Brown–Hornreich–Shtrikman bound on the linear magnetoelectric coefficient

CONVENTIONS

I work in SI units with static, uniform fields. The macroscopic fields in the crystal, E along axis i and H along axis j, are the parameters of its Hamiltonian; their other components are zero. The free energy density of the matter, to second order at fixed temperature, is

F(E,H) = F0 − P0 E − μ0 M0 H − ½ ε0 χe E² − ½ μ0 χm H² − α E H.

Here χe stands for χe_ii, χm for χm_jj and α for α_ij, with the electric index first. P0 and M0 are spontaneous values and may be zero. From P = −∂F/∂E and μ0 M = −∂F/∂H I get

P = P0 + ε0 χe E + α H,
μ0 M = μ0 M0 + μ0 χm H + α E.

One coefficient α, in s/m, therefore serves both cross effects. The relative permittivity is ε = 1 + χe and the relative permeability is μ = 1 + χm.

PROBLEM 1. What stability alone demands

Assume that the energy density f, including that of the fields, rises for every small departure of D and B from their zero-field values. Which limit on α follows?

Solution. At fixed temperature df = E·dD + H·dB. For the linear medium the departures are

δD = ε0 ε E + α H,  δB = μ0 μ H + α E

along i and j. Departures along other axes do no work, because E and H have no components there. Integration gives

δf = ½ (E δD + H δB) = ½ (ε0 ε E² + 2 α E H + μ0 μ H²).

Setting H = 0 shows that ε > 0. At fixed H ≠ 0 the lowest value lies at E = −αH/(ε0 ε), where

δf = ½ H² [μ0 μ − α²/(ε0 ε)].

This must be positive, so

α² < ε0 μ0 ε μ.    (1)

The vacuum energies ½ε0E² and ½μ0H² are part of δf. They put the 1 into ε and μ. To remove it I need information about the matter by itself.

PROBLEM 2. The three coefficients as sums over states

Take a finite crystal of volume V with a nondegenerate ground state |0⟩ and excited states |n⟩ at energies Δn > 0 above it. Let its Hamiltonian be

ℋ = ℋ0 − E p − μ0 H m + ½ μ0² H² d.

Here p is the electric dipole operator along i and m the magnetic moment operator along j. The operator d comes from the square of the vector potential. In the symmetric gauge about a chosen origin it is a sum of terms q² r⊥²/(4 × mass), so its mean value cannot be negative. I assume that ℋ has no term in the product EH. Find χe, χm and α at zero temperature.

Solution. Write pn = ⟨n|p|0⟩ and mn = ⟨n|m|0⟩. Second-order perturbation theory gives the energy

U2 = −Σn |E pn + μ0 H mn|²/Δn + ½ μ0² H² ⟨0|d|0⟩.

The square expands to

|E pn + μ0 H mn|² = E² |pn|² + 2 μ0 E H Re(pn* mn) + μ0² H² |mn|².

I compare U2/V with the quadratic part of F:

ε0 χe = (2/V) Σn |pn|²/Δn,
χpara = (2μ0/V) Σn |mn|²/Δn,
χdia = −(μ0/V) ⟨0|d|0⟩,
α = (2μ0/V) Σn Re(pn* mn)/Δn,    (2)

with χm = χpara + χdia. The split refers to the chosen gauge origin. By their form χe ≥ 0, χpara ≥ 0 and χdia ≤ 0.

PROBLEM 3. The bound

Show that the sums in (2) limit α more tightly than (1) does. When does equality hold? May χpara be replaced by the total χm?

Solution. For real x and y consider

Σn |x pn + y mn|²/Δn = A x² + 2 C x y + B y²,

where

A = Σn |pn|²/Δn,  B = Σn |mn|²/Δn,  C = Σn Re(pn* mn)/Δn.

The left side is a sum of nonnegative terms. The quadratic form on the right therefore never falls below zero, and this requires C² ≤ AB, the Cauchy–Schwarz inequality. From (2),

A = V ε0 χe/2,  B = V χpara/(2μ0),  C = V α/(2μ0).

Inserting these and multiplying by 4μ0²/V² gives

α_ij² ≤ ε0 μ0 χe_ii χpara_jj.    (3)

This is the Brown–Hornreich–Shtrikman bound.

Equality requires real x and y, not both zero, with x pn + y mn = 0 for every n. For two excited states with real matrix elements the deficit is

AB − C² = (p1 m2 − p2 m1)²/(Δ1 Δ2),

which vanishes when both states have the same ratio of electric to magnetic matrix element.

States with pn = 0 or mn = 0 drop out of C. If I keep just the shared states, for which both elements differ from zero, the same argument gives

α² ≤ ε0 μ0 χe(shared) χpara(shared).    (4)

This is at least as tight as (3), because the omitted parts of χe and χpara are nonnegative.

To compare (3) with (1), I form the difference of the right-hand sides divided by ε0 μ0:

(1 + χe)(1 + χpara + χdia) − χe χpara = (1 + χe)(1 + χdia) + χpara.

It is positive for χdia > −1. Under that condition the stability limit is the weaker one.

The total χm cannot replace χpara. Take a two-level model with real, nonzero p1 and m1. It meets (3) with equality. Let ⟨0|d|0⟩ > 0, so that χdia < 0. Then α² = ε0 μ0 χe χpara exceeds ε0 μ0 χe (χpara + χdia), and the replaced inequality is false.

PROBLEM 4. Finite temperature

Extend (3) to a canonical ensemble at temperature T, with β = 1/(kB T).

Solution. Let the levels of ℋ0 be Ua with populations ρa, and let K = E p + μ0 H m. For distinct levels, −K shifts level a by −Kaa in first order and by −Σ(b≠a) |Kab|²/(Ub − Ua) in second order. I expand −kB T ln Σa exp(−β × energy) to second order. The second-order shifts enter through their average, the first-order shifts through −β/2 times their variance:

F2 V = −Σa ρa Σ(b≠a) |Kab|²/(Ub − Ua) − (β/2) Σa ρa (Kaa − ⟨K⟩)² + ½ μ0² H² ⟨d⟩.

Exchanging the names a and b in the first sum and taking half of both versions gives the weights

wab = (ρa − ρb)/(Ub − Ua) for a ≠ b,  waa = β ρa.

With δKab = Kab − ⟨K⟩ δab the result reads

F2 V = −½ Σab wab |δKab|² + ½ μ0² H² ⟨d⟩.

A degenerate pair is the limit wab → βρa. All weights are positive, because the lower of two levels has the larger population. I define

(u,v) = Σab wab δuab* δvab.

Comparison with F gives

V ε0 χe = (p,p),  V χpara = μ0 (m,m),  V α = μ0 (p,m).    (5)

The Cauchy–Schwarz inequality (p,m)² ≤ (p,p)(m,m) reproduces (3) at temperature T. As T → 0 the pairs 0n and n0 each carry the weight 1/Δn, and (5) turns into (2).

PROBLEM 5. Which coefficients survive in the model of LiCoPO4

As a model of LiCoPO4 I assume the magnetic point group mmm′, with mirrors normal to x and y, and a mirror normal to z combined with time reversal. Which α_ij may differ from zero?

Solution. The term α_ij E_i H_j must keep its value under each operation. A mirror reverses the component of the polar vector E along its normal. It reverses the two components of the axial vector H perpendicular to that normal. Time reversal reverses H and leaves E.

Under the x mirror the product E_i H_j is unchanged when exactly one of i and j is x. Under the y mirror exactly one of them must be y. This leaves α_xy and α_yx. Under the primed z mirror E_x and E_y stay as they are, while H_x and H_y are reversed twice, so both coefficients pass.

The product of the three operations is inversion combined with time reversal. Inversion leaves a spin as it is and time reversal flips it, so two sites exchanged by this operation carry opposite spins.

PROBLEM 6. A spin model that can be solved

Each formula unit holds one Co ion. I assume spin S = 3/2 on it, ordered along +y on half of the sites (τ = +1) and along −y on the other half (τ = −1). The exchange field is assumed to be frozen:

ℋ0 = −τ Δ Sy per ion, with spins in units of ħ.

The operators per ion are assumed to be

mx = −g μB Sx,  py = τ λ (Sx Sy + Sy Sx).

A dipole is odd under inversion and a spin product is even, so the sign τ in py is what the exchange of sites demands. With n ions per volume, find α_yx at T = 0 and compare it with the bound.

Solution. I quantise along y. The ground state has Sy = τS, and Sx links it to the single state with Sy = τ(S − 1), at energy Δ. The matrix element of Sx is √(S/2). In the anticommutator it is multiplied by the sum of the two Sy values:

⟨1|Sx Sy + Sy Sx|0⟩ = τ (2S − 1) √(S/2).

The prefactor τ in py turns this into p1 = λ(2S − 1)√(S/2) on both kinds of site, while m1 = −g μB √(S/2). All ions thus add with the same sign. From (2),

χpara_xx = μ0 n g² μB² S/Δ,
ε0 χspin_yy = n λ² (2S − 1)² S/Δ,
α_yx = −μ0 n g μB λ (2S − 1) S/Δ.    (6)

Multiplying the first two lines shows that

α_yx² = ε0 μ0 χspin_yy χpara_xx.

The shared-state bound (4) is saturated. Now let other excitations, with no matrix element of mx, add χrest to the electric susceptibility along y. They leave α_yx as it is, and

|α_yx| / √(ε0 μ0 χe_yy χpara_xx) = √[χspin/(χspin + χrest)].    (7)

The distance from the bound (3) measures the share of the electric response that passes through the spin excitation.

PROBLEM 7. Numbers for the model of LiCoPO4

I assume a volume of 70 Å³ per formula unit, g = 2, Δ = 5 meV and λ = eℓ with ℓ = 0.001 Å. I further assume χrest = 8 along y, a total χe_xx = 8, and χdia = -5 × 10⁻⁵ for each field direction.

(a) Compare α_yx at T = 0 with both limits.
(b) What does the bound say about α_xy at T = 0 and at 10 K?

Solution (a). Equations (6) give

χpara_xx = 0.0116,
χspin_yy = 0.00310,
|α_yx| = 20.0 ps/m.

With χe_yy = χspin + χrest the two ceilings are

bound (3): 1010 ps/m,
stability limit (1): 1.01 × 10⁴ ps/m.

The coefficient lies below both, and bound (3) is the tighter one. The model reaches a fraction 0.0197 of bound (3), in agreement with (7).

Solution (b). Now H points along y, and the moment operator is my = −g μB Sy. It commutes with ℋ0 and has no matrix element to an excited state. Hence χpara_yy = 0 at T = 0, and (3) forces α_xy = 0, although the point group allows this coefficient. The conclusion holds for any dipole operator along x that leaves χe_xx finite.

At T > 0 the diagonal part of (5) contributes:

χpara_yy = μ0 n g² μB² Var(Sy)/(kB T).

The four levels are equally spaced. With x = Δ/(kB T) the partition function per ion is Z = sinh(2x)/sinh(x/2), and

Var(Sy) = d² ln Z/dx² = 1/[4 sinh²(x/2)] − 4/sinh²(2x).

At 10 K this gives x = 5.80, Var(Sy) = 0.00304 and χpara_yy = 1.36 × 10⁻⁴. The bound becomes

|α_xy| ≤ 110 ps/m.

Inserting the total χm_yy = χpara_yy + χdia would give the lower figure 87.5 ps/m, which the derivation does not support. As T → 0 the paramagnetic part vanishes and the total tends to χdia < 0. The replaced inequality would then require a negative α², which not even α = 0 satisfies. With χpara in its place, the bound closes smoothly on α_xy = 0.

The temperature T is varied in the plot of the ceiling on α_xy², once with χpara_yy and once with the total χm_yy, at fixed Δ = 5 meV, g = 2, volume 70 Å³ per formula unit, χe_xx = 8 and χdia = -5 × 10⁻⁵. On cooling, the ceiling with χpara_yy falls to zero and stays nonnegative, while the one with the total χm_yy crosses zero and becomes negative.

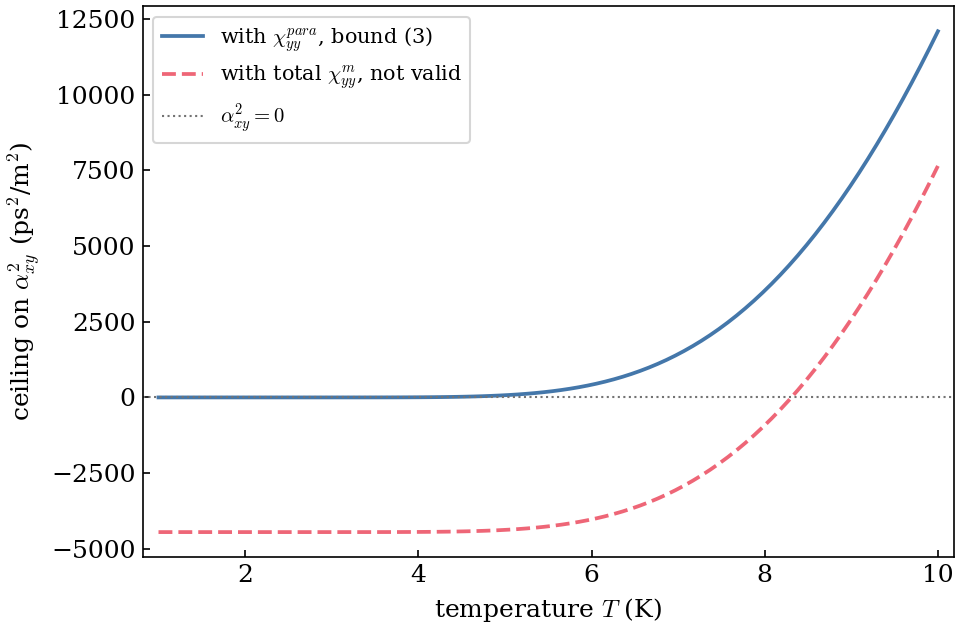

